\section*{Epstein--Nesbet denominators: limits and scaling}

\subsection*{Diagonal resummation}

Take canonical Hartree--Fock (HF) spin orbitals, a one-electron Hamiltonian $h$, and Coulomb integrals $\langle mn\|kl\rangle=\langle mn|kl\rangle-\langle mn|lk\rangle$ in physicists' notation. A determinant's energy is $\sum_m h_{mm}+\frac12\sum_{mn}\langle mn\|mn\rangle$ over its occupied orbitals. Orbital energies are $\epsilon_m=h_{mm}+\sum_k\langle mk\|mk\rangle$, with $k$ occupied in HF. Promoting electrons from $i,j$ to $a,b$ gives a determinant $D$, and subtraction yields
\begin{equation}
\begin{aligned}
\langle D|H|D\rangle-E_{\rm HF}&=\Delta+d,\qquad \Delta=\epsilon_a+\epsilon_b-\epsilon_i-\epsilon_j,\\
d&=\langle ab\|ab\rangle+\langle ij\|ij\rangle-\langle ai\|ai\rangle\\
&\quad-\langle aj\|aj\rangle-\langle bi\|bi\rangle-\langle bj\|bj\rangle.
\end{aligned}
\end{equation}
The first two terms of $d$ are ladder insertions; the other four are particle--hole ring insertions.

Second-order M{\o}ller--Plesset theory (MP2) assigns $D$ the energy $-|V|^2/\Delta$, with $V=\langle ij\|ab\rangle$. Each diagonal insertion adds a vertex $d$ and a propagator $-1/\Delta$, hence a factor $q=-d/\Delta$. For $\Delta>0$ and $|q|<1$,
\begin{equation}
-\frac{|V|^2}{\Delta}\sum_{\nu=0}^{\infty}q^\nu=-\frac{|V|^2}{\Delta+d}.
\end{equation}
Summing over $D$ gives the second-order Epstein--Nesbet energy (EN2). Keeping $N$ terms of the series leaves a relative error $|q|^N$.

\subsection*{Dimensional analysis of $2s^2\to2p^2$}

Freeze the $1s^2$ core and confine two electrons to hydrogenic $2s$ and real $2p$ orbitals of effective charge $\zeta$, with one-electron splitting $\delta=h_p-h_s>0$. By parity, $2s^2$ is a self-consistent restricted HF solution; we take it as the reference.

Lengths scale as $1/\zeta$, so Coulomb integrals scale as $g=\zeta E_h$, where $E_h$ is the hartree. In units of $g$, the direct integrals are $J_{ss}=0.1504$, $J_{sp}=0.1621$ and $J_{pp}=0.1957$ (same $p$ orbital). The exchange integrals are $K=0.0293$ ($s$ with $p$) and $L=0.0105$ (different $p$ orbitals).

The reference couples to $p_x^2$, $p_y^2$ and $p_z^2$, each with $V=Kg$. Since $\epsilon_s=h_s+J_{ss}g$ and $\epsilon_p=h_p+(2J_{sp}-K)g$,
\begin{equation}
\begin{aligned}
\Delta&=2\delta+\alpha g, & \alpha&=4J_{sp}-2K-2J_{ss}=0.289,\\
d&=-\beta g, & \beta&=4J_{sp}-2K-J_{ss}-J_{pp}=0.244.
\end{aligned}
\end{equation}
Two energy scales leave one dimensionless parameter, $\lambda=g/(2\delta)$. With $\gamma=\alpha-\beta$, the correlation energies are
\begin{equation}
\frac{E_{\rm MP2}}{g}=-\frac{3K^2\lambda}{1+\alpha\lambda},\qquad
\frac{E_{\rm EN2}}{g}=-\frac{3K^2\lambda}{1+\gamma\lambda}.
\end{equation}
Because $0<q=\beta\lambda/(1+\alpha\lambda)<\beta/\alpha=0.843$, the series converges for every $\lambda>0$.

The three excited determinants couple mutually through $Lg$, and their symmetric combination couples to the reference through $\sqrt3Kg$. Diagonalising this two-level problem gives the model's configuration-interaction (CI) energy:
\begin{equation}
\frac{E_{\rm CI}}{g}=\frac12\left[w+\frac1\lambda-\sqrt{\left(w+\frac1\lambda\right)^2+4\left(\sqrt3K\right)^2}\right],\qquad w=\gamma+2L.
\end{equation}

\subsection*{Limits and crossovers}

Let $c=\alpha,\gamma,w$ for MP2, EN2 and CI respectively. For weak interaction or large splitting, $\lambda\to0$, expansion gives
\begin{equation}
E/g=-3K^2\lambda\,[1-c\lambda+O(\lambda^2)].
\end{equation}
Energies scale as $g^2/\delta$. The leading relative error $E/E_{\rm CI}-1$ is $(w-c)\lambda$: $-0.223\,\lambda$ for MP2 and $2L\lambda=0.0211\,\lambda$ for EN2, which omits the off-diagonal coupling $L$.

For strong interaction or small splitting, $\lambda\to\infty$, with $\rho=\sqrt{w^2+4(\sqrt3K)^2}$,
\begin{equation}
\begin{aligned}
\frac{E_{\rm MP2,EN2}}{g}&=-\frac{3K^2}{c}\left[1-\frac{1}{c\lambda}+O(\lambda^{-2})\right],\\
\frac{E_{\rm CI}}{g}&=\frac{w-\rho}{2}+\frac{1-w/\rho}{2\lambda}+O(\lambda^{-2}).
\end{aligned}
\end{equation}
Energies now scale as $g$, and $E/E_{\rm CI}$ tends to 0.325 for MP2 and 2.07 for EN2: the convergent resummation overshoots.

For MP2 and EN2, the leading weak- and strong-interaction asymptotes cross at $\lambda=1/c$, which is 3.46 for MP2 and 22.1 for EN2. The two methods' errors are equal and opposite at $\lambda=42.7$.

The crossover from weak to strong interaction is traced by plotting $-E/g$ against $\lambda$ on logarithmic axes, with the integrals in units of $g$ fixed at their hydrogenic values. All three energies start out proportional to $\lambda$, but MP2 bends over near $1/\alpha$ and levels off below CI, whereas the smaller denominator of EN2 delays its bend until $1/\gamma$. EN2 therefore follows CI closely at small $\lambda$ and then overshoots it, by a factor that approaches 2.07.

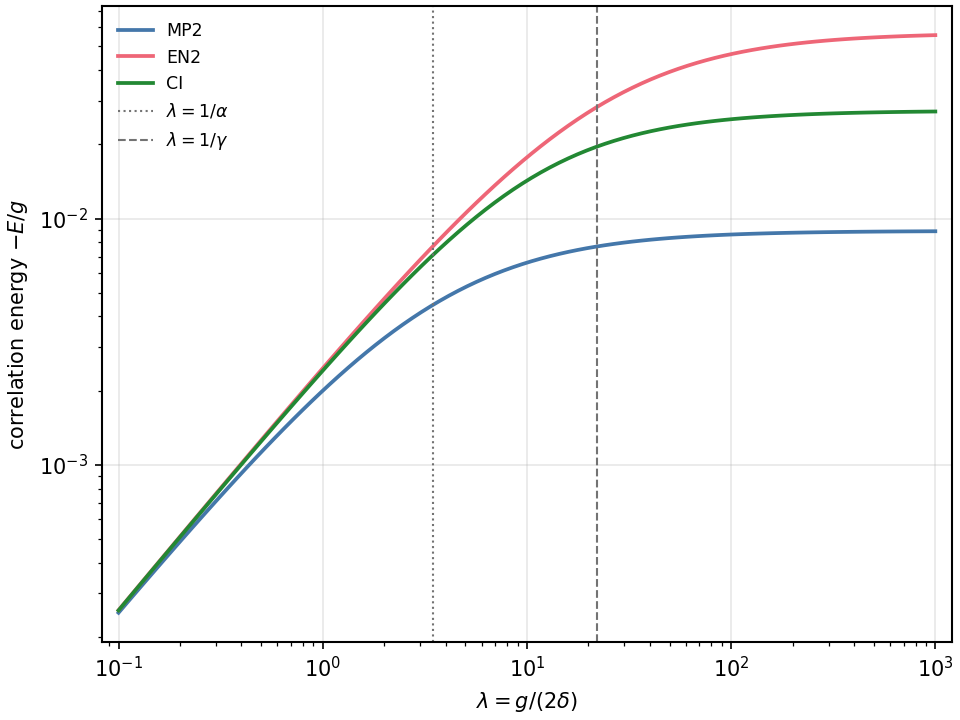

\subsection*{Beryllium and the ion B$^+$}

Both have four electrons. The values of $\zeta$ and $\delta$ below are assumed, so the results are the model's. Energies are in eV.

\begin{center}
\begin{tabular}{lccccccc}
 & $\zeta$ & $\delta$ & $\lambda$ & $q$ & $E_{\rm MP2}$ & $E_{\rm EN2}$ & $E_{\rm CI}$\\
\hline
Be & 2 & 3 & 9.07 & 0.610 & $-0.351$ & $-0.901$ & $-0.737$\\
B$^+$ & 3 & 6 & 6.80 & 0.559 & $-0.482$ & $-1.09$ & $-0.935$
\end{tabular}
\end{center}

For Be, the insertions lower the denominator from 21.7 to 8.47 eV, and 10 terms bring the series within a relative error 0.01 of EN2. Both systems have $1/\alpha<\lambda<1/\gamma$; in both, EN2 overshoots CI yet lies closer to it than MP2 does.